# Level width of the interacting resonant level model: a wrong attempt and its repair

The first attempt in these notes is wrong. It couples the lead to $n_d$ where the model has $n_d-1/2$, and it ends with a false exponent and a level shift that the model does not have.

## Model and tools

I set $\hbar=1$, work at zero temperature and measure energies from the Fermi energy. A spinless level at zero energy hops to lead 1 and interacts with $M$ leads:

$$H=\sum_{k,m}\epsilon_k c^\dagger_{km}c_{km}+V(d^\dagger\psi_1+\psi_1^\dagger d)+U\left(n_d-\tfrac12\right)\sum_{m=1}^M\left(\psi_m^\dagger\psi_m-\tfrac12\right).$$

Each lead is a half-filled flat band on $[-D,D]$, and $\psi_m$ is its normalised contact orbital, with density of states $\rho=1/(2D)$. My setting is $M=1$ with $u\equiv\rho U$ = 0.1. For the energy scales I add an assumed model value $V/D$ = 0.01.

At $V=0$ the occupation $n_d$ is conserved. Each lead then feels a static potential $W(\psi^\dagger\psi-\tfrac12)$, with $W=W_0$ for the empty level and $W=W_1$ for the filled one. I need four results about these two sectors.

**Phase shift.** The local Green function of a lead at the Fermi energy is $g=-i\pi\rho$, so the T matrix $W/(1-Wg)$ gives the phase shift $\delta_W=-\arctan(\pi\rho W)$. By the Friedel sum rule, filling the level expels from each lead the charge

$$\eta=\frac{\arctan(\pi\rho W_1)-\arctan(\pi\rho W_0)}{\pi}.\tag{1}$$

**Dimension of the hopping.** I use the Nozières–De Dominicis theorem for a suddenly switched local potential. If an operator leaves excess charges $q_m$ relative to the new ground state, its correlator decays as $\tau^{-\sum q_m^2}$ for $D\tau\gg1$, so its dimension is $\sum q_m^2/2$. The operator $d^\dagger\psi_1$ removes one electron from lead 1, where the new ground state requires the removal of $\eta$. Hence $q_1=-(1-\eta)$, while $q_m=\eta$ in the other leads:

$$a=\tfrac12\left[(1-\eta)^2+(M-1)\eta^2\right].\tag{2}$$

**Width.** On lowering the cutoff to $\Lambda=De^{-l}$, the dimensionless hopping obeys $dv/dl=(1-a)v$ to first order in $v$, with $v(0)=V/D$. For $a<1$ and $V\ll D$, I define the width $\Gamma$ as the cutoff at which this flow reaches $v=1$:

$$\Gamma=D\,(V/D)^p,\qquad p=\frac1{1-a}.\tag{3}$$

**Level position.** The potential changes the ground-state energy of a lead by $-\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}\ln[1-Wg(i\omega)]-W/2$, where $g(i\omega)=-2i\rho\arctan(D/\omega)$. The term of first order in the integral cancels $-W/2$. Pairing $\omega$ with $-\omega$ and putting $x=\omega/D$ leaves

$$E(W)=-\frac{D}{2\pi}\int_0^\infty dx\,\ln\left[1+4\rho^2W^2\arctan^2(1/x)\right].\tag{4}$$

To second order this is $-2\ln2\,(\rho W)^2D$. The effective level position is the energy difference of the two sectors, $\epsilon^*=M[E(W_1)-E(W_0)]$.

## The wrong attempt

I take $M=1$ and label the results of this section with w, for wrong. I argue that the $1/2$ beside $n_d$ is a constant that I may drop, and write

$$H_U^{\rm w}=U\,n_d\left(\psi^\dagger\psi-\tfrac12\right)\quad\Rightarrow\quad W_0=0,\quad W_1=U.\tag{wrong}$$

The empty level now does not scatter, and the filled level carries the whole phase shift. Equations (1) and (2) give

$$\eta_{\rm w}=\frac{\arctan(\pi u)}{\pi},\qquad a_{\rm w}=\tfrac12(1-\eta_{\rm w})^2.$$

I find $a_{\rm w}$ = 0.4078 and $p_{\rm w}$ = 1.689, so that $\Gamma_{\rm w}/D$ = 4.20 × 10⁻⁴. Equation (4) puts the level at $\epsilon^*_{\rm w}=E(U)$, which gives $\epsilon^*_{\rm w}/D$ = −0.0136.

Since $|\epsilon^*_{\rm w}|$ exceeds $\Gamma_{\rm w}$, the detuning stops the flow at $\Lambda=|\epsilon^*_{\rm w}|$. There the hopping has grown to $v=(\Gamma_{\rm w}/|\epsilon^*_{\rm w}|)^{1-a_{\rm w}}$ = 0.13, and it depletes the filled sector at order $v^2$. My wrong answer is that the repulsion pulls the level below the Fermi energy and leaves it mostly filled, with a width exponent of 1.689.

## The symptom

The flat band pairs each state $k$ with a state $\bar k$ of energy $-\epsilon_k$. I apply the particle–hole transformation

$$d\to d^\dagger,\qquad c_{km}\to-c^\dagger_{\bar km},\qquad\psi_m\to-\psi_m^\dagger.$$

The kinetic energy and the hopping are unchanged. Both $n_d-\tfrac12$ and $\psi_m^\dagger\psi_m-\tfrac12$ change sign, so their product is unchanged too. Thus $H$ is invariant, and so is the thermal state $e^{-\beta H}/Z$. I take equilibrium to be the zero-temperature limit of this state, which weights any degenerate ground states equally, and obtain

$$\langle n_d\rangle=1-\langle n_d\rangle=\tfrac12.$$

At $V=0$ the transformation exchanges the empty and filled sectors, so they must be degenerate. My mostly filled level and my nonzero $\epsilon^*_{\rm w}$ both contradict this symmetry.

## The faulty line

The fault is the line tagged "wrong". The $1/2$ that I dropped multiplies an operator:

$$U n_d\left(\psi^\dagger\psi-\tfrac12\right)=U\left(n_d-\tfrac12\right)\left(\psi^\dagger\psi-\tfrac12\right)+\frac U2\left(\psi^\dagger\psi-\tfrac12\right).$$

I had added a static potential $U/2$ to the lead, and this term is odd under the particle–hole transformation. It preserves the difference $W_1-W_0=U$ but moves the midpoint of the two potentials from zero to $U/2$.

That does two kinds of damage. The even function $E(W)$ is evaluated at points of unequal magnitude, which shifts the level. The arctangent in (1) is nonlinear, so the jump of the phase shift changes as well.

## The mended derivation

Keeping $n_d-\tfrac12$, and returning to general $M$, I have $W_0=-U/2$ and $W_1=+U/2$. The phase shifts are $+\delta$ for the empty level and $-\delta$ for the filled one, with

$$\tan\delta=\frac{\pi\rho U}{2}.$$

Because (4) is even in $W$, the level stays at $\epsilon^*=M[E(U/2)-E(-U/2)]=0$, as the symmetry demands. No detuning interrupts the flow. Equation (1) gives $\eta=2\delta/\pi$, and (2) and (3) become

$$\boxed{a=\frac12\left[\left(1-\frac{2\delta}{\pi}\right)^2+(M-1)\left(\frac{2\delta}{\pi}\right)^2\right],\qquad\Gamma=D\left(\frac VD\right)^{1/(1-a)}.}$$

The premises are the symmetric band, the bare level at the Fermi energy, $V\ll D$ and $a<1$. At $U=0$ I recover $a=1/2$ and the golden-rule scaling $\Gamma\propto V^2$.

For $M=1$ I compare this with the anisotropic Kondo coupling $J_zS^zs^z+\tfrac12J_\perp(S^+s^-+S^-s^+)$, where $\mathbf s$ is the spin in the contact orbital and $\rho$ is counted per spin. Each spin species feels a potential $\pm J_z/4$, so the phase shifts have magnitude $\delta_K=\arctan(\pi\rho J_z/4)$ for $J_z>0$. A spin flip leaves excess charges $\pm(1-2\delta_K/\pi)$ in the two species and therefore has dimension

$$\alpha=\left(1-\frac{2\delta_K}{\pi}\right)^2.$$

In the Anderson–Yuval expansion, both partition functions are sums over alternating flips, with a logarithmic interaction fixed by the dimension of the flip operator. The two models thus coincide at times long compared with $1/D$ when $\alpha=a$, with $S^z=n_d-\tfrac12$ and $J_\perp\propto V$. My setting corresponds to $\rho J_z$ = 0.817. In this language the false level shift is a local magnetic field $\epsilon^*_{\rm w}S^z$ on the Kondo spin.

## Size of the error

For one lead with $\rho U$ = 0.1 and the assumed $V/D$ = 0.01, the model gives:

| Quantity | Wrong | Mended |
|---|---|---|
| Expelled charge $\eta$ | 0.09689 | 0.09919 |
| Dimension $a$ | 0.4078 | 0.4057 |
| Exponent $p$ | 1.689 | 1.683 |
| Width $\Gamma/D$ | 4.20 × 10⁻⁴ | 4.31 × 10⁻⁴ |
| Level position $\epsilon^*/D$ | −0.0136 | 0 |

The exponent is too large by 0.35 percent. Expanding both dimensions shows why the difference is small:

$$a=\frac12-u+\frac{u^2}{2}+\frac{\pi^2u^3}{12}+O(u^4),\qquad a_{\rm w}=\frac12-u+\frac{u^2}{2}+\frac{\pi^2u^3}{3}+O(u^4).$$

They first differ by $\pi^2u^3/4$, so a check of the exponent through second order in $U$ would have passed the wrong attempt. The widths are in the ratio $\Gamma_{\rm w}/\Gamma=(V/D)^{p_{\rm w}-p}$, which makes the wrong one too small by 2.7 percent here. Retuning the bare level to cancel $\epsilon^*_{\rm w}$ would leave this error in place, since the level energy does not enter (1).

The larger error is the level shift, which appears already at order $u^2$ and amounts to 32 times the true width. It is independent of $V$, whereas $\Gamma$ vanishes as $V^p$, so this ratio grows as the hopping is reduced. The mended level is on resonance and half filled, with $\Gamma\propto V^p$ and $p$ = 1.683.

Compared with the true width $\Gamma$, the false shift $|\epsilon^*_{\rm w}|$ is small only at the weakest couplings, as the plot against $u$ for $M=1$ and $V/D$ = 0.01 shows. The shift starts as $u^2$ and overtakes both widths well before my setting $u$ = 0.1. The wrong width $\Gamma_{\rm w}$ follows $\Gamma$ closely up to that setting and falls visibly below it only at stronger coupling.

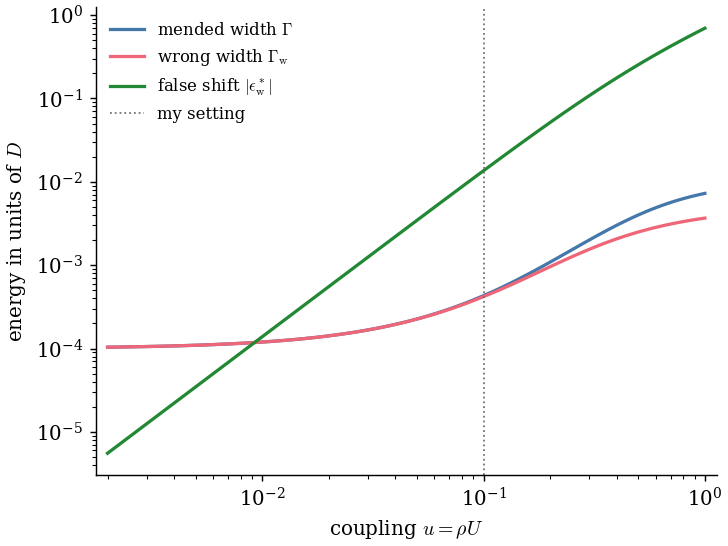

